\section*{Thermal transpiration: limits and scaling}

A processing chamber at $T_c=$ 190 K contains water vapour over ice. A thin-walled circular orifice of radius $a=$ 1 mm joins it to a closed gauge vessel at $T_h=$ 295 K. Both hold dilute ideal gas, and the net flow is zero. Let $q=\sqrt{T_h/T_c}>1$.

\subsection*{Which groups matter?}

Treat the molecules as hard spheres of diameter $\sigma$ and the walls as diffuse reflectors. Collisions then enter the Boltzmann equation through $n\sigma^2$, hence through the cold-side mean free path
\begin{equation}
\lambda=\frac{kT_c}{\sqrt2\,\pi\sigma^2p_c}.
\end{equation}
\textbf{Predict:} can the molecular mass $m$ appear in $p_h/p_c$? No: pressures, lengths and thermal energies $kT$ cannot cancel its dimensions. Thus
\begin{equation}
\frac{p_h}{p_c}=F\!\left(q,\frac a\lambda\right).
\end{equation}

\subsection*{Small orifice}

For $a\ll\lambda$, each side effuses independently. Averaging the outward velocity over a Maxwellian gives the flux $p/\sqrt{2\pi mkT}$. \textbf{Predict} what balances. Equal fluxes give
\begin{equation}
n_c\sqrt{T_c}=n_h\sqrt{T_h},\qquad \frac{p_h}{p_c}=q.
\end{equation}

\subsection*{A model for the crossover}

Assume that a viscous flux adds to effusion. Take it from Sampson's law for creeping incompressible flow, with volume rate $a^3\Delta p/(3\mu)$, cold-side gas properties and an assumed viscosity $\mu=nm\bar v\lambda/2$, where $\bar v=\sqrt{8kT_c/(\pi m)}$. Dividing by the orifice area and by the effusive flux scale, zero flow becomes
\begin{equation}
p_c-\frac{p_h}{q}+s(p_c-p_h)=0,\qquad s=\frac{a}{3\lambda},
\end{equation}
\begin{equation}
\frac{p_h}{p_c}=1+\frac{q-1}{1+qs}.
\end{equation}
\textbf{Predict} both ends before reading on:
\begin{equation}
\frac{p_h}{p_c}\simeq
\begin{cases}
q\,[1-(q-1)s], & qs\ll1,\\
1+(1-1/q)/s, & qs\gg1.
\end{cases}
\end{equation}
A large orifice equalises the pressures. The excess $p_h/p_c-1$ is halved at $qs=1$.

The plot below shows this excess against $s$ on logarithmic axes, with $T_c=$ 190 K and $T_h=$ 295 K held fixed, together with its leading form at each end. The model leaves the effusive plateau $q-1$ and approaches the $1/s$ decay of a large orifice. The two limiting lines cross at $qs=1$, where the model lies a factor of 2 below both.

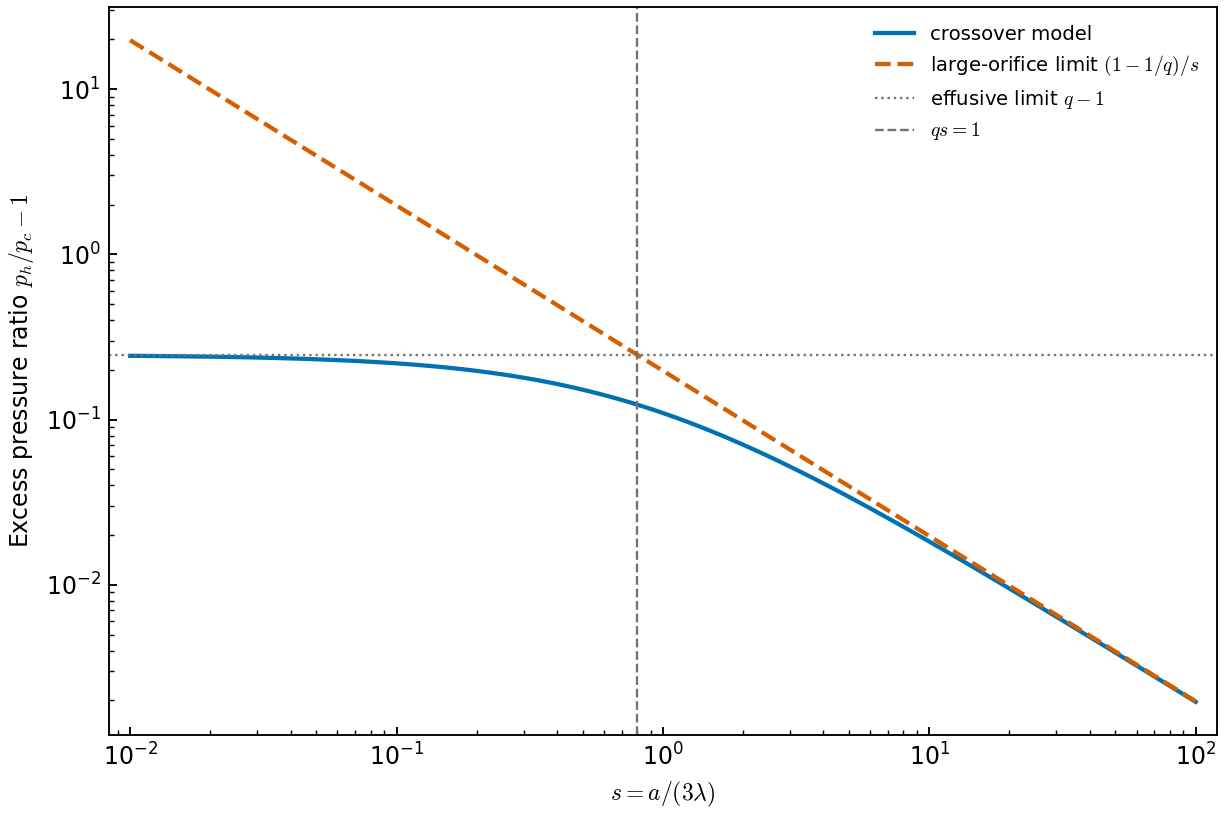

Now vary temperature at fixed $s$. With $T_h/T_c=1+\epsilon$,
\begin{equation}
\frac{p_h}{p_c}\simeq
\begin{cases}
1+\dfrac{\epsilon}{2(1+s)}, & \epsilon\ll1,\\
1+\dfrac1s-\dfrac{1+s}{s^2q}, & q\gg1,\ qs\gg1.
\end{cases}
\end{equation}

\subsection*{Many stages}

Chain equal orifices, each leading from cold to hot, with return passages assumed wide enough to equalise pressure. Let $p_j$ be the cold pressure entering stage $j$; then $s_j=s_1p_j/p_1$. \textbf{Predict:} does the ratio grow geometrically forever? Initially $s_j\simeq s_1q^{j-1}$, and summing the small corrections $(q-1)s_j$ gives
\begin{equation}
\frac{p_{N+1}}{p_1}\simeq q^N\left[1-s_1(q^N-1)\right],\qquad s_1q^N\ll1.
\end{equation}
The ideal ratio is $q^N=(T_h/T_c)^{N/2}$. For $qs_j\gg1$, growth becomes linear:
\begin{equation}
p_{j+1}-p_j\simeq\frac{(q-1)p_1}{qs_1}\left(1-\frac1{qs_j}\right).
\end{equation}
Extrapolating the geometric law to $qs_j=1$ puts the crossover at $j_*=\ln(1/s_1)/\ln q$.

\subsection*{Numbers}

Assume $p_c=$ 0.03 Pa and $\sigma=$ 0.4 nm. The model then gives:

\begin{tabular}{ll}
Mean free path $\lambda$ & 123 mm\\
Effusive ratio $q$ & 1.25\\
Effusive gauge pressure $qp_c$ & 0.0374 Pa\\
Fractional reduction $(q-1)s$ & 0.067\%\\
Crossover radius at this $p_c$ & 296 mm\\
Crossover $p_c$ at this radius & 8.88 Pa\\
Ideal four-stage ratio $q^4$ & 2.41\\
Crossover stage $j_*$, with $s_1=s$ & 26.9
\end{tabular}

\textbf{Predict:} how do you recover the chamber pressure from the gauge? Here $qs\ll1$, so divide the reading by $q$.